Dear colleague,

When a well of fixed area is squeezed to zero width, its Hamiltonian tends to that of a delta potential. Whether the levels follow depends on the sense in which the Hamiltonians converge. Below I show that convergence of the resolvents in norm carries isolated levels along with their multiplicities, while strong convergence gives half of that. Then I prove norm convergence for the narrow well, with an explicit error bound, and put numbers in.

## 1. Premises and conventions

The inner product $(f,h)=\int f\bar h\,dx$ is linear in its first entry, and $\|f\|^2=(f,f)$. For operators $\|\cdot\|$ is the operator norm, and $\sigma$ denotes the spectrum.

Let $H_n$ and $H$ be unbounded self-adjoint operators, all bounded below by $-\kappa^2+c$ with one common $c>0$. I use the resolvents at the real point $z=-\kappa^2$,
$$R_n=(H_n+\kappa^2)^{-1},\qquad R=(H+\kappa^2)^{-1}.$$
They are bounded and self-adjoint. Norm resolvent convergence means here $\|R_n-R\|\to0$. Strong resolvent convergence means $\|R_nf-Rf\|\to0$ for each fixed $f$.

By the spectral theorem, $\lambda\in\sigma(H)$ exactly when $\mu=1/(\lambda+\kappa^2)$ is a nonzero point of $\sigma(R)$, with the same multiplicity. Since $H$ is unbounded, $0$ also belongs to $\sigma(R)$.

## 2. What norm convergence guarantees

**The spectrum moves by at most the norm difference.** Let $A,B$ be bounded and self-adjoint with $\|A-B\|\le\delta$. Suppose $\mu$ has distance $d>\delta$ from $\sigma(A)$. Then $\|(A-\mu)^{-1}\|=1/d$, and
$$B-\mu=(A-\mu)\left[1+(A-\mu)^{-1}(B-A)\right].$$
The second term in the bracket has norm at most $\delta/d<1$, so the Neumann series inverts the bracket and $\mu\notin\sigma(B)$. Hence every point of $\sigma(B)$ lies within $\delta$ of $\sigma(A)$. Exchanging $A$ and $B$ gives the reverse statement.

**Multiplicity is preserved.** Let $\mu_0$ be an eigenvalue of $A$ with finite multiplicity $m$, at distance $G>0$ from the rest of $\sigma(A)$, and let $2\delta<G$. Put $J=[\mu_0-\delta,\mu_0+\delta]$. I claim that the eigenvalues of $B$ in $J$ have total multiplicity $m$.

Let $P$ be the spectral projection of $A$ for $\mu_0$, and $Q$ that of $B$ for $J$.

- Suppose $\dim\operatorname{ran}Q>m$. Then some unit vector $\varphi\in\operatorname{ran}Q$ is orthogonal to $\operatorname{ran}P$. Orthogonality gives $\|(A-\mu_0)\varphi\|\ge G$. But $\|(B-\mu_0)\varphi\|\le\delta$, so $\|(A-\mu_0)\varphi\|\le2\delta<G$, a contradiction.
- Suppose $\dim\operatorname{ran}Q<m$. Then some unit vector $\varphi\in\operatorname{ran}P$ is orthogonal to $\operatorname{ran}Q$. Because $(A-\mu_0)\varphi=0$, we have $\|(B-\mu_0)\varphi\|\le\delta$. By the first result, points of $\sigma(B)$ outside $J$ lie within $\delta$ of the rest of $\sigma(A)$, so they are at least $G-\delta>\delta$ from $\mu_0$. This gives $\|(B-\mu_0)\varphi\|\ge G-\delta>\delta$, a contradiction.

So $\dim\operatorname{ran}Q=m$. A degenerate level may split, but its parts stay in $J$ and their multiplicities add up to $m$.

**Back to energies.** Take $A=R$, $B=R_n$ and $\mu_0=1/(\lambda_0+\kappa^2)$. Since $0\in\sigma(R)$, we have $G\le\mu_0$, hence $\delta<\mu_0$. The levels $\lambda$ of $H_n$ that belong to $J$ satisfy
$$\frac1{\mu_0+\delta}\le\lambda+\kappa^2\le\frac1{\mu_0-\delta}.\tag{1}$$
As $\delta\to0$ they all tend to $\lambda_0$.

## 3. What strong convergence guarantees

Let $R_nf\to Rf$ for each $f$, and let $\lambda\in\sigma(H)$, with $\mu=1/(\lambda+\kappa^2)$. For any $\eta$ with $0<\eta<\mu/4$, Weyl's criterion supplies a unit vector $\varphi$ with $\|(R-\mu)\varphi\|<\eta$. For large $n$ also $\|(R_n-R)\varphi\|<\eta$, so $\|(R_n-\mu)\varphi\|<2\eta$. For a self-adjoint operator the left side is at least the distance from $\mu$ to $\sigma(R_n)$. Thus $\sigma(R_n)$ has a point within $2\eta<\mu/2$ of $\mu$. That point is positive, so it comes from a point of $\sigma(H_n)$. Letting $\eta\to0$ shows that **each point of the limit spectrum is approached by points of $\sigma(H_n)$**.

The converse does not follow, because the vector $\varphi$ was held fixed while $n$ grew. Section 6 gives a counterexample.

## 4. The narrow well and the delta well in one framework

For a particle of mass $m_*$ and energy $E$ on a line, write $\lambda=2m_*E/\hbar^2$. The narrow well then has the Hamiltonian
$$H_\varepsilon=-\frac{d^2}{dx^2}-V_\varepsilon(x),\qquad V_\varepsilon(x)=\frac1\varepsilon V\!\left(\frac x\varepsilon\right),$$
where $V\ge0$ is bounded, $g=\int V\,dy>0$ and $\int|y|V\,dy<\infty$. Substituting $x=\varepsilon y$ gives $\int V_\varepsilon\,dx=g$ for every $\varepsilon$.

To treat this well and the delta well together, describe an attraction by a finite nonnegative measure $\nu$. The narrow well has $d\nu=V_\varepsilon\,dx$, and the delta well has $\nu=g\delta_0$, a point mass $g$ at the origin. Let $|\nu|$ be the total mass, and choose $\kappa$ so that $\theta=|\nu|/(2\kappa)<1$. On the Sobolev space $H^1(\mathbb R)$ define
$$a_\nu(u,w)=\int(u'\bar w'+\kappa^2u\bar w)\,dx-\int u\bar w\,d\nu .$$

**The operator exists.** Integrating $(|u|^2)'$ from the left and from the right up to $x$, and averaging the two results, gives
$$|u(x)|^2\le\int|u||u'|\,dy\le\|u\|\|u'\|\le\frac{N^2}{2\kappa},\qquad N^2=\|u'\|^2+\kappa^2\|u\|^2 .$$
Hence $(1-\theta)N^2\le a_\nu(u,u)\le N^2$. The form is closed and positive, so the representation theorem for forms yields a self-adjoint operator $H_\nu$ with $H_\nu+\kappa^2\ge(1-\theta)\kappa^2$. Its resolvent $R_\nu f=u$ is fixed by $a_\nu(u,w)=(f,w)$ for all $w\in H^1(\mathbb R)$.

**Bounds on $u$ and its slope.** The last equation says $-u''+\kappa^2u=f+u\nu$ in the sense of distributions. With $G_\kappa(x)=e^{-\kappa|x|}/(2\kappa)$, the Green function of $-d^2/dx^2+\kappa^2$, its solution in $H^1$ obeys
$$u(x)=\int G_\kappa(x-y)f(y)\,dy+\int G_\kappa(x-y)u(y)\,d\nu(y).\tag{2}$$
We have $\|G_\kappa\|=1/(2\kappa^{3/2})$ and $G_\kappa\le1/(2\kappa)$. The Cauchy–Schwarz inequality therefore gives $\sup|u|\le\|f\|/(2\kappa^{3/2})+\theta\sup|u|$, that is
$$\sup|u|\le S_f,\qquad S_f=\frac{\|f\|}{2\kappa^{3/2}(1-\theta)}.\tag{3}$$
Away from the origin $|G_\kappa'|=\kappa G_\kappa$. The same estimate applied to differences of (2) shows that $u$ has a Lipschitz constant of at most
$$\kappa\left[\frac{\|f\|}{2\kappa^{3/2}}+\theta S_f\right]=\kappa S_f .\tag{4}$$

**Difference of two resolvents.** Let $\nu_1,\nu_2$ be two such measures, with $u=R_{\nu_1}f$ and $w=R_{\nu_2}h$. Then $a_{\nu_1}(u,w)=(f,w)$. Since $a_{\nu_2}$ is Hermitian, $a_{\nu_2}(u,w)=(u,h)$. Subtracting, and using that $R_{\nu_2}$ is self-adjoint, we get
$$\big((R_{\nu_1}-R_{\nu_2})f,h\big)=\int u\bar w\,d\nu_1-\int u\bar w\,d\nu_2 .\tag{5}$$

## 5. Norm convergence to the delta well

Let $R_\varepsilon$ and $R_0$ be the resolvents of the narrow well and the delta well. Both measures have mass $g$, so (5) becomes
$$\big((R_\varepsilon-R_0)f,h\big)=\int V_\varepsilon(x)\left[u\bar w(x)-u\bar w(0)\right]dx .$$
By (3) and (4) the bracket is at most $2\kappa|x|S_fS_h$ in modulus. Write $\kappa_0=g/2$, so that $\kappa(1-\theta)=\kappa-\kappa_0$. Then for $\kappa>\kappa_0$
$$\boxed{\;\|R_\varepsilon-R_0\|\le\frac{1}{2(\kappa-\kappa_0)^2}\int|x|V_\varepsilon\,dx=\frac{\varepsilon}{2(\kappa-\kappa_0)^2}\int|y|V(y)\,dy\;}\tag{6}$$
The right side vanishes linearly in $\varepsilon$. This is norm resolvent convergence, and Section 2 applies.

**Spectrum of the limit.** For the delta well, (2) gives $R_0f=G_\kappa*f+g\,u(0)\,G_\kappa$, where $*$ is convolution. This differs from the free resolvent by an operator of rank one. By Weyl's theorem the essential spectrum is that of free motion, $[0,\infty)$.

An eigenfunction at $-q^2<0$, with $q>0$, solves $-u''+q^2u=g\,u(0)\,\delta(x)$, so $u(x)=g\,u(0)\,e^{-q|x|}/(2q)$. It is nonzero only if $u(0)\ne0$, and setting $x=0$ then requires $q=g/2=\kappa_0$. Thus
$$\sigma(H_0)=\{-\kappa_0^2\}\cup[0,\infty),$$
with a simple eigenvalue. Consequently the level of the narrow well that replaces it is also simple once $\varepsilon$ is small enough.

## 6. Strong convergence with a polluted gap

Keep the delta well $g$ at the origin and add a weaker one, $0<g'<g$, at $x=L$. Let $L\to\infty$, and choose $2\kappa>g+g'$. Let $R_L$ be the resolvent of the pair. With $u=R_0f$ and $w=R_Lh$, (5) gives
$$\big((R_0-R_L)f,h\big)=-g'\,u(L)\,\bar w(L).$$
By (3), $|w(L)|\le C\|h\|$ with $C$ independent of $L$. Hence $\|(R_0-R_L)f\|\le g'C|u(L)|$, which tends to zero because functions in $H^1(\mathbb R)$ vanish at infinity. The pair converges strongly to the single well $g$.

Now shift the coordinate by $L$, which leaves the spectrum unchanged. The weaker well then sits at the origin and the stronger one recedes. The same argument gives strong convergence to the single well $g'$, whose level is $-\kappa_1^2$ with $\kappa_1=g'/2$. By Section 3, the spectrum of the pair has points tending to $-\kappa_1^2$.

But $-\kappa_1^2$ lies inside the gap $(-\kappa_0^2,0)$ of the limit $H_0$. The gap is polluted for all large $L$, and in the limit the spectrum contracts suddenly. Norm convergence must therefore fail here, since Section 2 would force those points towards $\sigma(H_0)$.

## 7. A thin semiconductor layer in numbers

Consider a model semiconductor in which a thin layer has a lower conduction-band edge than its surroundings. The motion along the layer is separated off, and one effective mass holds everywhere. I assume $m_*$ to be 0.1 electron masses, and a well area (depth times width) of 0.1 eV nm.

For a square well of width $a$ we have $V_\varepsilon=g/a$ on $|x|<a/2$, with $a$ proportional to $\varepsilon$, and
$$\int|x|V_\varepsilon\,dx=\frac{ga}4=\frac{\kappa_0a}2 .$$
Call the area $\mathcal A$. From $g=2m_*\mathcal A/\hbar^2$ follow $\kappa_0=m_*\mathcal A/\hbar^2$, here 0.131 nm$^{-1}$, and the binding energy of the delta well, $B_0=\hbar^2\kappa_0^2/(2m_*)$, here 6.56 meV.

Choose $\kappa=2\kappa_0$ and set $s=\kappa_0a$. Then (6) gives $\delta=s/(4\kappa_0^2)$. The spectrum of $R_0$ consists of $\mu_0=1/(3\kappa_0^2)$ and the band $[0,1/(4\kappa_0^2)]$, so $G=1/(12\kappa_0^2)$. The condition $2\delta<G$ reads $s<1/6$. For $a=$ 1 nm we have $s=$ 0.131, so it is met, and it is met for narrower wells too.

Inserting $\delta$ into (1), with $B=-E$ the binding energy, gives
$$\frac{4-12s}{4-3s}\le\frac B{B_0}\le\frac{4+12s}{4+3s}.\tag{7}$$
Exactly one level, and a simple one, lies in this window.

To find it, solve the well directly. The even state is $\cos kx$ inside and proportional to $e^{-q\kappa_0|x|}$ outside, with $k^2=g/a-q^2\kappa_0^2$. Continuity of $\psi'/\psi$ at $x=a/2$ requires $k\tan(ka/2)=q\kappa_0$. With $t=k/\kappa_0$ this becomes
$$t\tan\frac{st}2=q,\qquad t^2=\frac2s-q^2,\qquad B=q^2B_0 .$$

| Width (nm) | Depth (meV) | Lower bound (meV) | Solved $B$ (meV) | Upper bound (meV) |
|---|---|---|---|---|
| 1 | 100 | 4.41 | 6.04 | 8.33 |
| 0.5 | 200 | 5.54 | 6.29 | 7.49 |
| 0.25 | 400 | 6.07 | 6.42 | 7.03 |

Each solved level lies in its window, so it is the single level that the theorem promises. As $s\to0$ both sides of (7) tend to 1, and the window closes on the delta-well value of 6.56 meV.

The binding energy $B$ is plotted below against the well width $a$, with the area held at 0.1 eV nm and the effective mass at 0.1 electron masses. The solved level stays between the two bounds of (7), and all three curves approach the delta-well value $B_0$ as the well narrows.

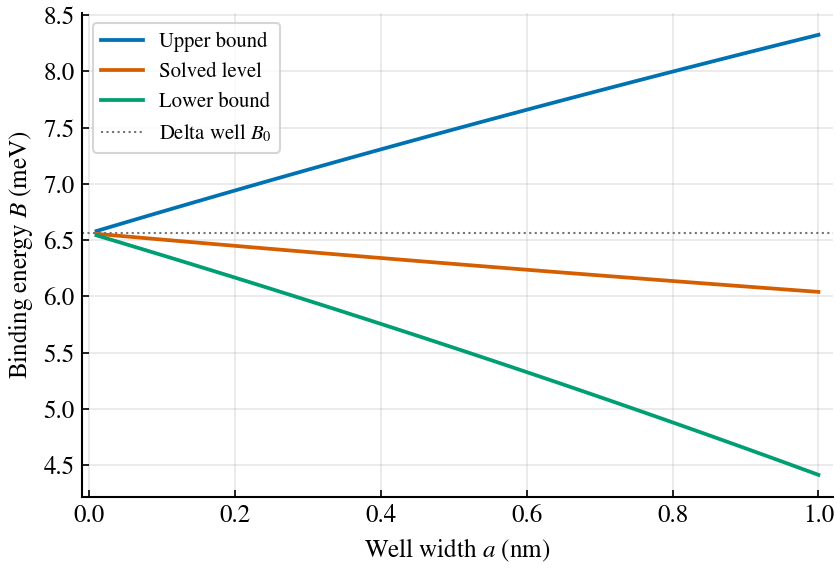

